HALF-WAVE VOLTAGE OF POCKELS CELLS

1. Statement

Light of vacuum wavelength λ travels a length L through a crystal to which a voltage V is applied. Its two polarisation eigenwaves have refractive indices n_a and n_b and leave the crystal with the retardation

Γ = 2π(n_a − n_b)L/λ.

The half-wave voltage V_π is the magnitude of the voltage, counted from V = 0, that changes Γ by π. To first order in the applied field it has the following values.

(A) Longitudinal cell, class −42m, field and light both along the optic axis z:
V_π = λ/(2 n_o³ |r63|).

(B) Transverse cell, class 3m, field along the optic axis c, light perpendicular to c:
V_π = λd/(|n_e³ r33 − n_o³ r13| L).

(C) Transverse cell, class −43m, field along [110], light along [−110]:
V_π = λd/(2 n³ |r41| L).

Here d is the electrode spacing in the transverse cells, n_o and n_e are the ordinary and extraordinary indices at zero field, n is the index of the cubic crystal at zero field, and r_ij are the Pockels coefficients. In the class symbols and in [−110] the minus sign stands for the bar over the digit that follows it. In (B) the combination n_e³ r33 − n_o³ r13 is taken to be non-zero, and in (A) and (C) the coefficients r63 and r41 are taken to be non-zero.

2. Premises and conventions

P1. The crystal is homogeneous, lossless, non-magnetic and free of optical activity. Its relative permittivity at the light frequency is a real, symmetric, positive definite matrix ε. The impermeability is η = ε⁻¹, so the optical fields e and D obey e = ηD/ε₀.

P2. The applied field E is uniform and stays constant while the light crosses the crystal. Its magnitude is |V|/L in the longitudinal cell and |V|/d in the transverse cells. The lengths L and d are held fixed.

P3. The impermeability changes linearly with the applied field:
Δη_i = Σ_j r_ij E_j, with j = 1, 2, 3 for x, y, z.
The contracted index i means 1 = xx, 2 = yy, 3 = zz, 4 = yz, 5 = xz, 6 = xy. No factor 2 enters the contraction, so Δη_4 = Δη_yz = Δη_zy, and likewise for 5 and 6. The r_ij are the coefficients for the frequency and the mechanical conditions under which the voltage is applied.

P4. In class −42m, z lies along the −4 axis and x and y lie along the twofold axes. In class 3m, z lies along the threefold axis c. In class −43m, x, y and z lie along the cube edges.

P5. The light is a plane wave that enters at normal incidence, with fields proportional to exp[i(k·r − ωt)]. Reflections at the end faces are left out.

P6. In the indices, terms beyond the first order in E are dropped, except where a higher term is written out.

3. Refractive indices from the index ellipsoid

The index ellipsoid, or indicatrix, is the surface xᵀηx = 1. Its use follows from Maxwell's equations. For a plane wave with k = (nω/c₀)s, where s is a unit vector and c₀ the speed of light in vacuum, they read

k × e = ωμ₀h,  k × h = −ωD.

The scalar product of the second equation with k gives s·D = 0, so D is perpendicular to s. Elimination of h gives k × (k × e) = −ω²μ₀D. With the expression for k and with μ₀c₀² = 1/ε₀ this becomes

−s × (s × e) = D/(ε₀n²).

For a unit vector s the identity −s × (s × e) = e − s(s·e) holds. The left side is therefore Pe, where P = 1 − ssᵀ projects onto the plane perpendicular to s. Inserting e = ηD/ε₀ and D = PD yields

PηP D = D/n².  (1)

The eigenwaves thus have D along the eigenvectors of the two-by-two block of η in the plane perpendicular to s, and the eigenvalues of that block are 1/n².

Geometrically, a unit vector t in this plane meets the ellipsoid at the distance ρ given by ρ² tᵀηt = 1. Along an eigenvector tᵀηt = 1/n², so ρ = n. The semi-axes of the elliptical section perpendicular to s are therefore the two refractive indices. An applied field deforms the ellipsoid, and the task reduces to diagonalising this section.

4. Coefficients allowed by symmetry

By Neumann's principle, η at zero field and the coefficients r are unchanged by every operation of the crystal's point group. In full index notation the law of P3 is Δη_ij = Σ_k r_ij,k E_k.

Classes −42m and −43m. Both contain half turns about x, y and z. In −42m the half turns about x and y belong to the twofold axes, and the half turn about z is the square of the −4 operation. In −43m each cube edge is a −4 axis, whose square is a half turn.

A half turn about x reverses y and z. It multiplies r_ij,k by −1 for each index that equals y or z. A non-zero component must therefore have an even number of such indices, and since there are three indices in all, the number of indices equal to x is odd. The half turns about y and z require in the same way an odd number of indices y and an odd number of indices z. Each letter then occurs once, which leaves

r_yz,x = r41,  r_xz,y = r52,  r_xy,z = r63.  (2)

In −43m the threefold rotation about [111] carries x into y, y into z and z into x. Hence r41 = r52 = r63 in that class.

The half turns also remove the off-diagonal elements of η at zero field: η_xy and η_xz change sign under the half turn about x, and η_yz changes sign under the half turn about y. The −4 operation about z carries the x axis into the y axis, so η_xx = η_yy. For −42m this gives η = diag(1/n_o², 1/n_o², 1/n_e²). For −43m the threefold rotation makes all three elements equal, so η = 1/n² times the unit matrix.

Class 3m with the field along z. The threefold rotation R about z leaves this field unchanged. Both η at zero field and Δη are then symmetric matrices T with RTRᵀ = T. Such a matrix equals its average over the three rotations:

T = (T + RTRᵀ + R²T(R²)ᵀ)/3.

Carrying out the average gives diag[(T_xx + T_yy)/2, (T_xx + T_yy)/2, T_zz]. Therefore

η = diag(1/n_o², 1/n_o², 1/n_e²),  Δη = E diag(r13, r13, r33).  (3)

5. The three deformed sections

(A) Class −42m, field and light along z. By (2) the field E along z produces Δη_xy = r63E and no other change. The block perpendicular to the light, in the basis x, y, is

| 1/n_o²  r63E |
| r63E  1/n_o² |

A matrix with equal diagonal elements a and equal off-diagonal elements b has the eigenvectors (1, 1)/√2 and (1, −1)/√2 with eigenvalues a + b and a − b. The eigenwaves are polarised along the two bisectors of the x and y axes, and their indices n₊ and n₋ satisfy

1/n±² = 1/n_o² ± r63E.  (4)

(B) Class 3m, field along z, light along a unit vector s perpendicular to z. The plane perpendicular to s is spanned by z and t = z × s. In the xy plane, η + Δη from (3) is a multiple of the unit matrix, so every such s gives the same diagonal block. The principal directions stay along t and z, and the indices N_o and N_e in the field satisfy

1/N_o² = 1/n_o² + r13E,  1/N_e² = 1/n_e² + r33E.  (5)

(C) Class −43m, field along [110], light along [−110]. The field components are E_x = E_y = E/√2 and E_z = 0. By (2), with r52 = r41, the changes are Δη_yz = Δη_xz = r41E/√2. Introduce the unit vectors

u = (1, 1, 0)/√2,  v = (−1, 1, 0)/√2.

In the basis u, v, z the elements of Δη that involve z are

Δη_uz = (Δη_xz + Δη_yz)/√2 = r41E,
Δη_vz = (−Δη_xz + Δη_yz)/√2 = 0,

and all elements without z, as well as Δη_zz, vanish. The light travels along v, so its section lies in the uz plane, where the block is

| 1/n²  r41E |
| r41E  1/n² |

This has the same form as in (A). The eigenwaves are polarised along the bisectors of [110] and [001], with

1/n±² = 1/n² ± r41E.  (6)

6. From the sections to the half-wave voltages

Let an eigenvalue change from 1/n² to 1/n² + δ. The index becomes

(1/n² + δ)^(−1/2) = n(1 + n²δ)^(−1/2) = n − n³δ/2 + 3n⁵δ²/8 − …  (7)

Cells (A) and (C). Write n for n_o in (A), r for r63 or r41, and q = n²rE. Equations (4) and (6) give

n₋ − n₊ = n[(1 − q)^(−1/2) − (1 + q)^(−1/2)] = n(q + 5q³/8 + …).

Reversing E exchanges n₊ and n₋, so the difference is odd in E and contains no second-order term. To first order n₋ − n₊ = n³rE, and

Γ = 2πn³rEL/λ.  (8)

In the longitudinal cell EL = V for a field counted positive along +z. The length cancels, and Γ = 2πn_o³r63V/λ. Setting |Γ| = π gives V_π = λ/(2n_o³|r63|), which proves (A).

In the transverse cubic cell E = V/d, so Γ = 2πn³r41VL/(λd). Setting |Γ| = π gives V_π = λd/(2n³|r41|L), which proves (C).

Cell (B). From (5) and the first-order part of (7),

N_e − N_o = n_e − n_o − KE/2,  K = n_e³r33 − n_o³r13.

With E = V/d the retardation is

Γ = Γ₀ − πKLV/(λd),  Γ₀ = 2π(n_e − n_o)L/λ.  (9)

The natural birefringence contributes Γ₀, which does not depend on V and so drops out of the change of Γ. Setting |Γ − Γ₀| = π gives V_π = λd/(|K|L), which proves (B).

The factor 2 in the denominators of (A) and (C) has a definite origin. There the two eigenvalues move by equal amounts in opposite directions, so the two index changes of magnitude n³|rE|/2 add. In (B) each index has its own coefficient, and the two changes are subtracted.

Second-order term in cell (B). If the linear law of P3 is kept and (7) is taken to second order, then

N_e − N_o = n_e − n_o − KE/2 + 3ME²/8,  M = n_e⁵r33² − n_o⁵r13².

For K > 0 and V > 0 the half-wave condition becomes KE/2 − 3ME²/8 = λ/(2L). Its first-order solution is E₁ = λ/(KL) = V_π/d. Put E = E₁(1 + ξ) and keep the leading term in ξ. Then KE₁ξ/2 = 3ME₁²/8, so

ξ = 3MV_π/(4Kd).  (10)

This ξ is the relative shift of the half-wave voltage caused by the curvature of (1/n² + δ)^(−1/2).

7. Transmission between crossed polarisers

Let the entering light be polarised along a bisector of the two eigenwave directions, with unit amplitude. Its components along these directions are (1, 1)/√2. Apart from a common phase factor they leave the crystal as (1, exp(iΓ))/√2. An analyser crossed with the entrance polariser passes the component along (1, −1)/√2, whose amplitude is [1 − exp(iΓ)]/2. For ideal polarisers the transmitted fraction of the intensity is

T = |1 − exp(iΓ)|²/4 = sin²(Γ/2).  (11)

In cells (A) and (C) this is T = sin²[πV/(2V_π)]. The transmission rises from 0 at V = 0 to 1 at |V| = V_π. In cell (B) with K > 0, equation (9) gives

T = sin²[Γ₀/2 − πV/(2V_π)].

A voltage step V_π then changes T into 1 − T, because it shifts the argument of the sine by π/2. The step leads from darkness to full transmission if Γ at its start is a whole multiple of 2π.

8. Illustration: LiTaO₃ transverse modulator

The modulator is represented by a model crystal of class 3m in the geometry of cell (B). The vacuum wavelength is 1064 nm, the optical path is L = 20 mm and the electrode spacing is d = 0.5 mm. The material parameters of the model are assumed: n_o = 2.13, n_e = 2.14, r13 = 8 pm/V and r33 = 30 pm/V. The results below are those of this model.

The two contributions to K are

n_e³r33 = 294 pm/V,
n_o³r13 = 77.3 pm/V,

and their difference is K = 217 pm/V. The half-wave voltage follows as

V_π = λd/(KL) = 123 V.

The corresponding field is V_π/d = 245 V/mm. At this field, applied along +z, the extraordinary index falls by 3.61 × 10⁻⁵ and the ordinary index by 9.49 × 10⁻⁶. The birefringence n_e − n_o falls by the difference of these two amounts, which equals λ/(2L) = 2.66 × 10⁻⁵. Over the length L this is an optical path difference of half a wavelength.

Halving the optical path doubles the voltage step between a maximum of the transmission and the next minimum, from 123 V to 245 V. The curves show T between crossed polarisers from (9) and (11) against the voltage V for L = 20 mm and 10 mm, with λ = 1064 nm, d = 0.5 mm and the material parameters of the model held fixed. The natural retardation Γ₀ sets where the extrema lie, so the first maximum is not exactly at V_π.

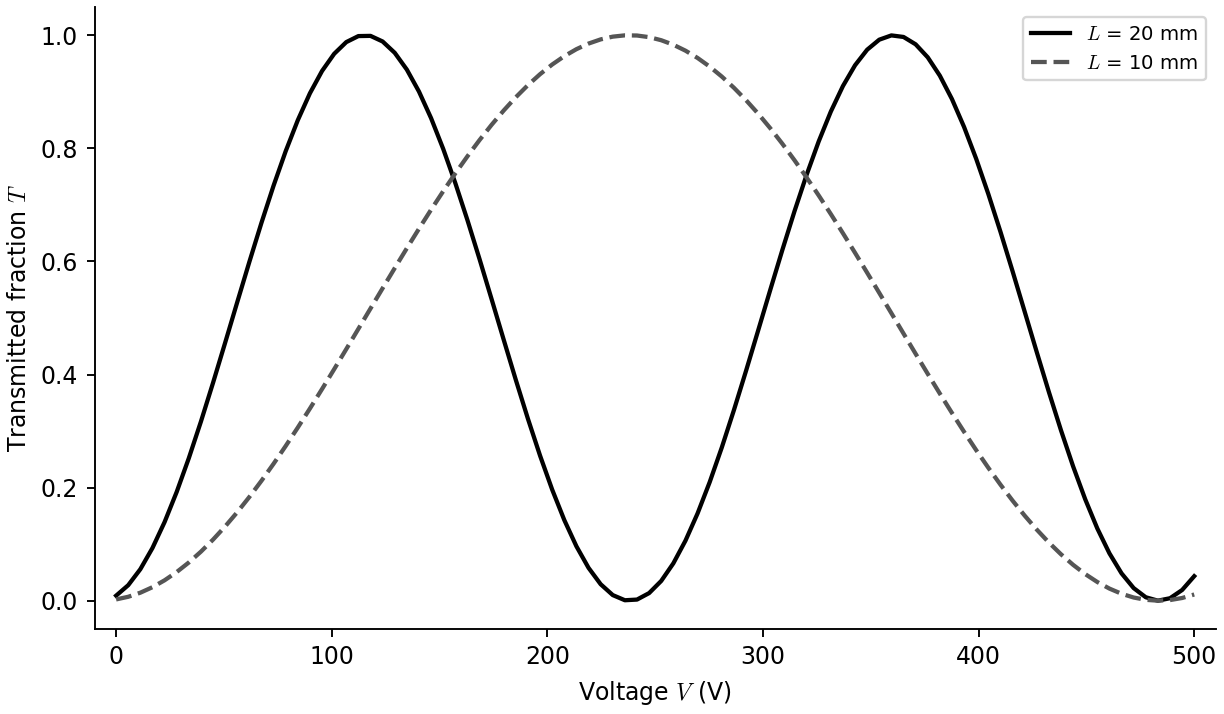

Solving the half-wave condition with the unexpanded indices of (5) gives a voltage that is larger than V_π by the relative amount 3.2 × 10⁻⁵. Equation (10) gives 3.2 × 10⁻⁵ for the same shift. The half-wave voltage of the model modulator is thus 123 V.